# Can the Wilson equation ever give two liquid phases?

## Question

I am setting up a model of 1-butanol (1) + water (2), and I want it to be able to produce two liquid layers. For the molar excess Gibbs energy I took the Wilson equation,

$$\frac{G^E}{RT}=-x_1\ln(x_1+\Lambda_{12}x_2)-x_2\ln(x_2+\Lambda_{21}x_1).$$

By making the $\Lambda$'s small I can get limiting activity coefficients as large as I like, so I expected the mixture to separate at some point. Yet for none of the parameters I have tried can I find two different compositions with equal activities. Have I missed the right region of parameter space, or is there none? If there is none, how does one prove it, and what would have to change in the formula?

## Answer

There is none. For all positive $\Lambda_{12}$ and $\Lambda_{21}$ the second composition derivative of the Gibbs energy of mixing is a sum of two positive terms, and a liquid with that property raises its Gibbs energy by splitting. If $G^E$ is multiplied by a positive constant $C$, a split requires $C>1$, and $C$ has to exceed a threshold that depends on the $\Lambda$'s. The proofs follow, and then a model calculation for your mixture.

### 1. Premises and notation

1. The temperature $T$ and the pressure $P$ are fixed, and the components are non-electrolytes that do not react. By the second law, the equilibrium state is the one of lowest total Gibbs energy at given amounts of the components.
2. Each phase is a homogeneous liquid, and the total Gibbs energy is the sum over the phases, with no interface term.
3. One function of composition describes all the liquid phases. The reference state of each component is its pure liquid at the same $T$ and $P$, with chemical potential $\mu_i^*$.
4. That function has the Wilson excess term, with $\Lambda_{12}>0$ and $\Lambda_{21}>0$ independent of composition. The two parameters may depend on $T$ and $P$ in any way.

Write $x=x_1$ for the mole fraction of component 1, so that $x_2=1-x$. A prime means $d/dx$ at fixed $T$ and $P$, with $x_2$ following $x$; thus $x_1'=1$ and $x_2'=-1$. Logarithms are natural, and $R$ is the gas constant.

Let $m=\Delta_{\rm mix}G/RT$ and $g=G^E/RT$, both per mole of mixture. A phase containing the amounts $n_1$ and $n_2$, with $n=n_1+n_2$, has the Gibbs energy

$$G=n_1\mu_1^*+n_2\mu_2^*+nRT\,m(x),\qquad m=x_1\ln x_1+x_2\ln x_2+g. \tag{1}$$

The second equation defines the excess term as what is left after the ideal mixing term is taken out. In the Wilson equation

$$g=-x_1\ln D_1-x_2\ln D_2,\qquad D_1=x_1+\Lambda_{12}x_2,\quad D_2=x_2+\Lambda_{21}x_1. \tag{2}$$

$D_1$ is a weighted mean of 1 and $\Lambda_{12}$, and $D_2$ is a weighted mean of 1 and $\Lambda_{21}$. Both are therefore positive on $0\le x\le1$. The ideal and excess terms have the same prefactors $x_1$ and $x_2$, so their logarithms combine:

$$m=x_1\ln\frac{x_1}{D_1}+x_2\ln\frac{x_2}{D_2}. \tag{3}$$

This function is smooth for $0<x<1$. Because $x\ln x\to0$ as $x\to0$, it is continuous up to the ends, where $m(0)=m(1)=0$.

### 2. What a split requires

Take one mole of mixture with overall composition $z$, where $0<z<1$. Divide it into any number of phases, phase $k$ having the composition $x^{(k)}$ and the fraction $\phi_k>0$ of the total amount. Conservation of both components gives

$$\sum_k\phi_k=1,\qquad \sum_k\phi_k\,x^{(k)}=z. \tag{4}$$

The pure-liquid terms in (1) are linear in the amounts, so they are the same before and after the division. The change in Gibbs energy, divided by $RT$, is then

$$\Delta=\sum_k\phi_k\,m\big(x^{(k)}\big)-m(z). \tag{5}$$

A split lowers the Gibbs energy when $\Delta<0$. To connect this with the curvature of $m$, use Taylor's theorem with the integral remainder:

$$m(u)=m(z)+m'(z)(u-z)+\rho(u),\qquad \rho(u)=\int_z^u(u-s)\,m''(s)\,ds. \tag{6}$$

One integration by parts of $\rho$ verifies the formula, and it holds however far $u$ is from $z$. Insert (6) into (5) for each phase. The constant terms cancel $m(z)$ by the first condition in (4), and the linear terms add up to zero by the second. What remains is

$$\Delta=\sum_k\phi_k\,\rho\big(x^{(k)}\big). \tag{7}$$

Two consequences follow.

**If $m''>0$ on the whole interval $0<x<1$, every split raises the Gibbs energy.** For $u>z$ the integrand of $\rho$ is positive. For $u<z$ the factor $u-s$ is negative, but the integral also runs backwards, so $\rho$ is again positive. Hence $\Delta>0$ as soon as one phase differs in composition from $z$. This covers large composition differences as well as small ones.

**If $m''(z)<0$, the homogeneous liquid of composition $z$ is unstable.** By continuity $m''$ is negative in some interval around $z$. Choose two phases inside that interval, one on each side of $z$. Both remainders are then negative, and $\Delta<0$.

The question is thus settled by the sign of $m''$.

### 3. The curvature of the Wilson function

Call the two terms of (3) $f_1$ and $f_2$. The denominator $D_1$ is linear in $x$, with the constant slope $D_1'=1-\Lambda_{12}$. The identity that does the work is

$$D_1-x_1D_1'=x_1+\Lambda_{12}x_2-x_1+\Lambda_{12}x_1=\Lambda_{12}, \tag{8}$$

where $x_1+x_2=1$ was used in the last step. Differentiate $f_1=x_1\ln x_1-x_1\ln D_1$ once and apply (8):

$$f_1'=\ln\frac{x_1}{D_1}+1-\frac{x_1D_1'}{D_1}=\ln\frac{x_1}{D_1}+\frac{\Lambda_{12}}{D_1}. \tag{9}$$

Differentiate again. The logarithm gives $1/x_1-D_1'/D_1$, which by (8) equals $\Lambda_{12}/(x_1D_1)$. Bringing this and the derivative of the last term over a common denominator, and using (8) once more,

$$f_1''=\frac{\Lambda_{12}}{x_1D_1}-\frac{\Lambda_{12}D_1'}{D_1^2}=\frac{\Lambda_{12}\,(D_1-x_1D_1')}{x_1D_1^2}=\frac{\Lambda_{12}^2}{x_1D_1^2}. \tag{10}$$

The term $f_2$ is $f_1$ with the labels 1 and 2 exchanged, so its derivatives with respect to $x_2$ are (9) and (10) with the labels exchanged. Since $d/dx=-d/dx_2$, the first derivative with respect to $x$ takes a minus sign and the second does not. Adding the two terms,

$$m'=\ln\frac{x_1}{D_1}-\ln\frac{x_2}{D_2}+\frac{\Lambda_{12}}{D_1}-\frac{\Lambda_{21}}{D_2}, \tag{11}$$

$$\boxed{\,m''=\frac{\Lambda_{12}^2}{x_1(x_1+\Lambda_{12}x_2)^2}+\frac{\Lambda_{21}^2}{x_2(x_2+\Lambda_{21}x_1)^2}>0\,} \tag{12}$$

Each term is a nonzero square divided by a mole fraction and by another nonzero square. By section 2, **under premises 1 to 4 a single homogeneous liquid is the equilibrium state at every composition.** For $\Lambda_{12}=\Lambda_{21}=1$, where $g=0$, equation (12) reduces to the curvature of the ideal solution, $1/x_1+1/x_2=1/(x_1x_2)$.

A temperature dependence of the parameters cannot change the conclusion. The derivatives were taken at fixed $T$ and $P$, so (12) holds at each temperature separately, with whatever positive values the parameters have there. In particular, it holds for $\Lambda_{12}=(v_2/v_1)\exp(-\varepsilon_{12}/RT)$ and its counterpart with exchanged labels, for any positive molar volumes $v_i$ and any real energies $\varepsilon_{ij}$.

Leaving the positive quadrant does not help either. If $\Lambda_{12}<0$, then $D_1$ is negative near $x_1=0$ and (2) has no real value there; the same goes for $\Lambda_{21}<0$ near $x_2=0$. If one parameter is zero, its term drops out of (3) and (12), and the other term keeps $m''$ positive. If both are zero, $m$ vanishes at all compositions and every split has $\Delta=0$.

### 4. Why you found no equal activities

The chemical potentials are $\mu_i=\partial G/\partial n_i$, and the activities $a_i$ and activity coefficients $\gamma_i$ are defined by $\mu_i=\mu_i^*+RT\ln a_i$ and $a_i=\gamma_ix_i$. From $x=n_1/n$ one has $\partial x/\partial n_1=x_2/n$ and $\partial x/\partial n_2=-x_1/n$. Differentiating (1) therefore gives

$$\ln a_1=m+x_2m',\qquad \ln a_2=m-x_1m'. \tag{13}$$

These are the heights at which the tangent to $m(x)$ meets the lines $x=1$ and $x=0$. Two phases with equal activities of both components thus share a common tangent. When (13) is differentiated, the terms in $m'$ cancel:

$$(\ln a_1)'=x_2\,m'',\qquad (\ln a_2)'=-x_1\,m''. \tag{14}$$

By (12), $a_1$ rises strictly and $a_2$ falls strictly with $x$. Two different compositions therefore cannot have the same $a_1$, and they cannot have the same $a_2$. Each of the two coexistence equations, taken alone, forces the two compositions to coincide.

For the explicit activity coefficients, put (3) and (11) into (13). In $\ln a_1$ the terms in $\ln(x_2/D_2)$ cancel, and the terms in $\ln(x_1/D_1)$ add up with total weight $x_1+x_2=1$. In $\ln a_2$ the roles are reversed. Subtracting $\ln x_i$ leaves

$$\begin{aligned}\ln\gamma_1&=-\ln D_1+x_2\left(\frac{\Lambda_{12}}{D_1}-\frac{\Lambda_{21}}{D_2}\right),\\ \ln\gamma_2&=-\ln D_2-x_1\left(\frac{\Lambda_{12}}{D_1}-\frac{\Lambda_{21}}{D_2}\right).\end{aligned} \tag{15}$$

As $x_1\to0$, $D_1\to\Lambda_{12}$ and $D_2\to1$. As $x_2\to0$, $D_1\to1$ and $D_2\to\Lambda_{21}$. The values at infinite dilution are therefore

$$\ln\gamma_1^\infty=1-\ln\Lambda_{12}-\Lambda_{21},\qquad \ln\gamma_2^\infty=1-\ln\Lambda_{21}-\Lambda_{12}. \tag{16}$$

### 5. Why large limiting activity coefficients do not help

You are right that the limiting coefficients can be made as large as you like. Indeed, any two values greater than 1 are reproduced by one, and just one, pair of positive parameters.

To prove it, write $\ell_i=\ln\gamma_i^\infty>0$. Solve the second equation of (16) for $\Lambda_{21}$ and substitute into the first:

$$\Lambda_{21}=e^{1-\ell_2-\Lambda_{12}},\qquad H(\Lambda_{12})\equiv1-\ln\Lambda_{12}-e^{1-\ell_2-\Lambda_{12}}=\ell_1. \tag{17}$$

The function $H$ is continuous, tends to $+\infty$ as its argument tends to zero, and tends to $-\infty$ as its argument grows without bound. So a root exists. The slope is

$$\frac{dH}{d\Lambda}=\frac{\Lambda e^{1-\Lambda}\,e^{-\ell_2}-1}{\Lambda}.$$

The inequality $e^{\Lambda-1}\ge\Lambda$ gives $\Lambda e^{1-\Lambda}\le1$, and $e^{-\ell_2}<1$. The slope is thus negative, and the root is unique. Since every such pair of limiting values can be fitted, and every fit obeys (12), a successful fit of this kind says nothing about whether the mixture splits.

What stays bounded is the behaviour at finite concentration. The activity $a_1$ rises strictly to the value 1 at $x_1=1$, so for $0<x_1<1$

$$\gamma_1<\frac1{x_1},$$

whatever the size of $\gamma_1^\infty$. Likewise, a split into the two pure liquids has $\Delta=-m(z)$, and this must be positive. Hence $m<0$, which by (1) means

$$g<-x_1\ln x_1-x_2\ln x_2\le\ln2.$$

When both parameters tend to zero at a fixed composition, $D_i\to x_i$, and $g$ approaches the first of these bounds from below. The excess term then comes arbitrarily close to cancelling the ideal mixing term without overtaking it. For equal parameters $\Lambda_{12}=\Lambda_{21}=\Lambda$, equations (16) and (12) give

$$\ln\gamma^\infty=1-\ln\Lambda-\Lambda,\qquad m''\left(\tfrac12\right)=\frac{16\Lambda^2}{(1+\Lambda)^2}.$$

As $\Lambda\to0$ the first expression diverges, while the second tends to zero through positive values.

### 6. A third component does not help

For any number of components, define the Wilson function by

$$m=\sum_ix_i\ln\frac{x_i}{D_i},\qquad D_i=\sum_j\Lambda_{ij}x_j,$$

with $\Lambda_{ii}=1$ and all $\Lambda_{ij}>0$. Start at a composition with all $x_i>0$ and move along a straight line, $x_i\to x_i+t\,\xi_i$, where $\sum_i\xi_i=0$ and the $\xi_i$ are not all zero. Each $D_i$ changes at the constant rate $w_i=\sum_j\Lambda_{ij}\xi_j$. The first derivative of the $i$th term with respect to $t$ is $\xi_i\ln(x_i/D_i)+\xi_i-x_iw_i/D_i$. Differentiating again and summing,

$$\frac{d^2m}{dt^2}=\sum_i\left(\frac{\xi_i^2}{x_i}-\frac{2\xi_iw_i}{D_i}+\frac{x_iw_i^2}{D_i^2}\right)=\sum_ix_i\left(\frac{\xi_i}{x_i}-\frac{w_i}{D_i}\right)^2. \tag{18}$$

For this sum to vanish, each ratio $r_i=\xi_i/x_i$ would have to equal $w_i/D_i=\sum_j(\Lambda_{ij}x_j/D_i)\,r_j$. That is a mean of all the $r_j$, with positive weights adding up to 1. The largest ratio can equal such a mean only if all the ratios have a common value $r$. But then $\sum_i\xi_i=r$, so $r=0$ and every $\xi_i$ is zero, contrary to the choice of direction.

The curvature is therefore positive along every line. Apply (6) along the line from the overall composition to that of each phase: the linear terms again cancel by conservation of the components, and $\Delta>0$ for every split.

### 7. What a prefactor changes

Return to two components and replace premise 4 by

$$\frac{G^E}{RT}=C\,g,$$

with $g$ still given by (2) and a constant $C>0$. Equation (13) is linear in $m$, so both $\ln\gamma_i$ in (15), and their limits in (16), are multiplied by $C$.

The new mixing function is $m_C=x_1\ln x_1+x_2\ln x_2+Cg$. Eliminating $g$ with (1) gives

$$m_C=(1-C)(x_1\ln x_1+x_2\ln x_2)+C\,m,$$

where $m$ is still the Wilson function (3). The first bracket has the second derivative $1/(x_1x_2)$, and $m''$ is given by (12). Multiplying through by $x_1x_2$,

$$x_1x_2\,m_C''=1-C+C\,S(x), \tag{19}$$

$$S(x)=x_1x_2\,m''=\frac{x_2\Lambda_{12}^2}{D_1^2}+\frac{x_1\Lambda_{21}^2}{D_2^2}. \tag{20}$$

The function $S$ is continuous and positive on the closed interval, with $S(0)=S(1)=1$. It therefore has a least value $S_{\min}$, and $0<S_{\min}\le1$.

For $0<C\le1$ the right side of (19) is a non-negative term plus a positive one, so there is no split. **A prefactor $C>1$ is necessary.** More precisely, the least value of the right side is $1-C(1-S_{\min})$. The curvature is negative at some composition if and only if $S_{\min}<1$ and

$$C>C_c=\frac1{1-S_{\min}}. \tag{21}$$

Because $S_{\min}>0$, the threshold $C_c$ is greater than 1, so $C>1$ is not sufficient. Two ranges of the parameters can be worked out further.

**Both parameters at least 1.** Then $D_1\le\Lambda_{12}$ and $D_2\le\Lambda_{21}$, and (20) gives $S\ge x_2+x_1=1$. No positive $C$ produces a split.

**Both parameters less than 1.** Differentiating the first term of (20) twice, without its constant factor, gives

$$\left(\frac{x_2}{D_1^2}\right)''=\frac{4(1-\Lambda_{12})}{D_1^3}+\frac{6x_2(1-\Lambda_{12})^2}{D_1^4}>0,$$

and exchanging the labels gives the same sign for the second term. So $S$ is strictly convex. Since it equals 1 at both ends, it has a single interior minimum, with $S_{\min}<1$, and $C_c$ is finite. For $C>C_c$ the equation

$$S(x)=1-\frac1C \tag{22}$$

has two roots. These are the spinodal compositions: $m_C''$ is negative between them and positive outside.

Suppose now that $x^\alpha$ and $x^\beta$, one in each outer interval, satisfy

$$a_1(x^\alpha)=a_1(x^\beta),\qquad a_2(x^\alpha)=a_2(x^\beta). \tag{23}$$

By (13) they share a tangent. On each outer interval the curve is convex and lies on or above this tangent. On the middle interval it is concave and lies above the chord joining its two spinodal points, both of which are above the tangent. No part of the curve is below the tangent, so by (4) and (5) no division of the mixture has a lower Gibbs energy than the one into $x^\alpha$ and $x^\beta$. That pair is the equilibrium state for every $z$ between them.

For equal parameters $\Lambda<1$, symmetry puts the minimum of $S$ at $x=1/2$, where $S=4\Lambda^2/(1+\Lambda)^2$. Then (21) becomes

$$C_c=\frac{(1+\Lambda)^2}{(1-\Lambda)(1+3\Lambda)}.$$

This tends to 1 as $\Lambda\to0$. Thus any $C>1$ gives a split for sufficiently small $\Lambda$, and the Wilson value $C=1$ is the largest prefactor for which no positive parameters give one.

### 8. Numerical illustration: a model of 1-butanol + water

Let component 1 stand for 1-butanol and component 2 for water, at $T$ = 300 K. Assume the round limiting activity coefficients $\gamma_1^\infty$ = 50 and $\gamma_2^\infty$ = 5. Compare the Wilson equation with a scaled equation that has an assumed prefactor $C$ = 1.5, each fitted to these same two limits. All three numbers are model parameters, so the results below belong to the model and are not properties of the real mixture.

The parameters follow from (17), with $\ell_i=(\ln\gamma_i^\infty)/C$. Minimising (20) then gives the threshold (21).

| Quantity | Wilson | Scaled |
|---|---|---|
| $C$ | 1 | 1.5 |
| $\Lambda_{12}$ | 0.0321 | 0.0853 |
| $\Lambda_{21}$ | 0.526 | 0.854 |
| $x$ at the minimum of $S$ | 0.145 | 0.181 |
| $S_{\min}$ | 0.0760 | 0.234 |
| $C_c$ for these $\Lambda$'s | 1.08 | 1.31 |

In both columns the two $\Lambda$'s are less than 1. The Wilson equation is below its threshold, as (21) requires, and the scaled equation is above its own. By (22), the scaled liquid is unstable between $x$ = 0.0773 and $x$ = 0.378.

The curvatures from (12) and (19), and the butanol activities from (15) with the appropriate factor $C$, are as follows for the homogeneous liquid.

| $x$ | $m''$, Wilson | $a_1$, Wilson | $m_C''$, scaled | $a_1$, scaled |
|---|---|---|---|---|
| 0.01 | 59.3 | 0.303 | 73.0 | 0.370 |
| 0.10 | 0.960 | 0.590 | −0.812 | 0.801 |
| 0.30 | 0.571 | 0.649 | −0.392 | 0.699 |
| 0.60 | 1.36 | 0.745 | 1.25 | 0.735 |
| 0.90 | 8.42 | 0.912 | 8.96 | 0.910 |

The Wilson activity rises throughout. The scaled activity falls from the second row to the third, both of which lie in the unstable interval, in agreement with (14).

Solving (23) for the scaled equation gives two coexisting liquids, with $x^\alpha$ = 0.0341 and $x^\beta$ = 0.538. Their common activities are $a_1$ = 0.715 and $a_2$ = 0.979. At these same two compositions the Wilson equation gives $a_1$ = 0.503 and 0.721, and $a_2$ = 0.983 and 0.879. In the Wilson description, butanol would therefore pass from the $\beta$ layer to the $\alpha$ layer, and water the other way.

The first of the coexistence conditions (23) can be seen in a plot of the butanol activity of the homogeneous liquid against $x$, for the Wilson equation and for the scaled equation with $C$ = 1.5, both fitted to $\gamma_1^\infty$ = 50 and $\gamma_2^\infty$ = 5. The two curves leave the origin with the same slope, but the Wilson curve rises throughout and never takes the same value twice. The scaled curve falls between the spinodal compositions $x$ = 0.0773 and 0.378, which allows it to have the same value $a_1$ = 0.715 at $x^\alpha$ and at $x^\beta$; its third crossing of that level lies in the unstable interval.

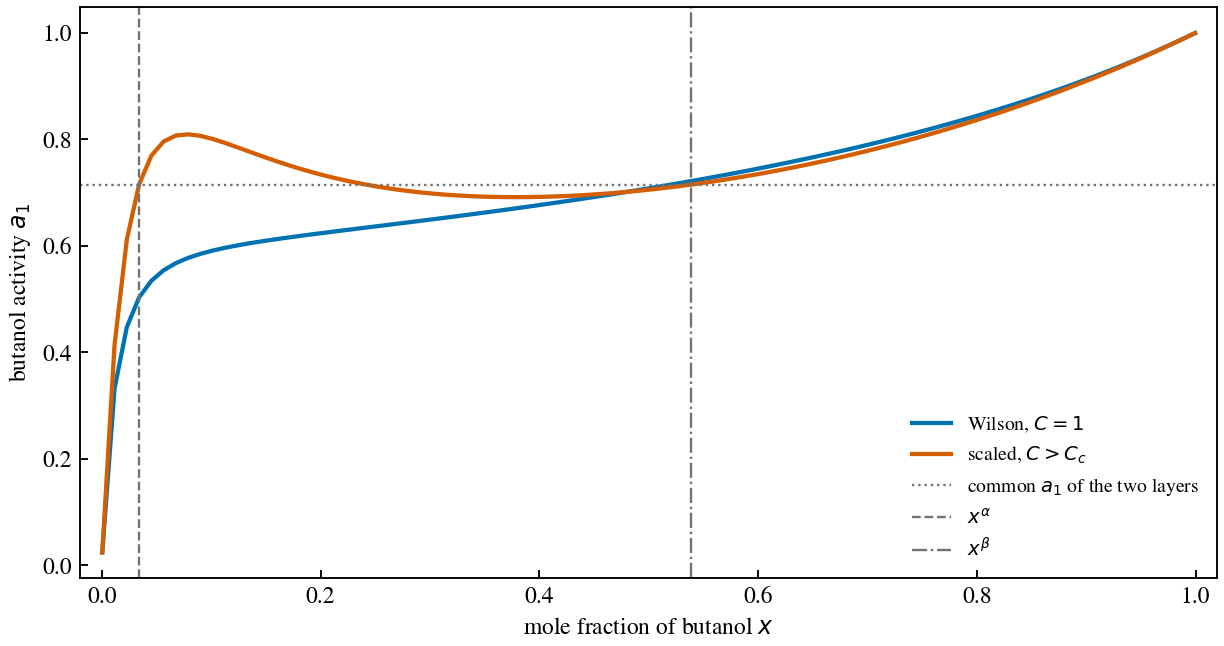

Finally, take an overall composition $z$ = 0.2. By (4), the fraction of the mixture in the $\beta$ layer is $\phi_\beta=(z-x^\alpha)/(x^\beta-x^\alpha)$ = 0.329. The Gibbs energy of forming these two layers from the homogeneous liquid is $RT\Delta$, with $\Delta$ from (5). Per mole of mixture it is **−34.3 J/mol for the scaled equation** and **+47.0 J/mol for the Wilson equation**. With identical limiting activity coefficients, the scaled model separates into two layers and the Wilson model stays mixed, and by (12) no other positive $\Lambda_{12}$ and $\Lambda_{21}$ would make it separate.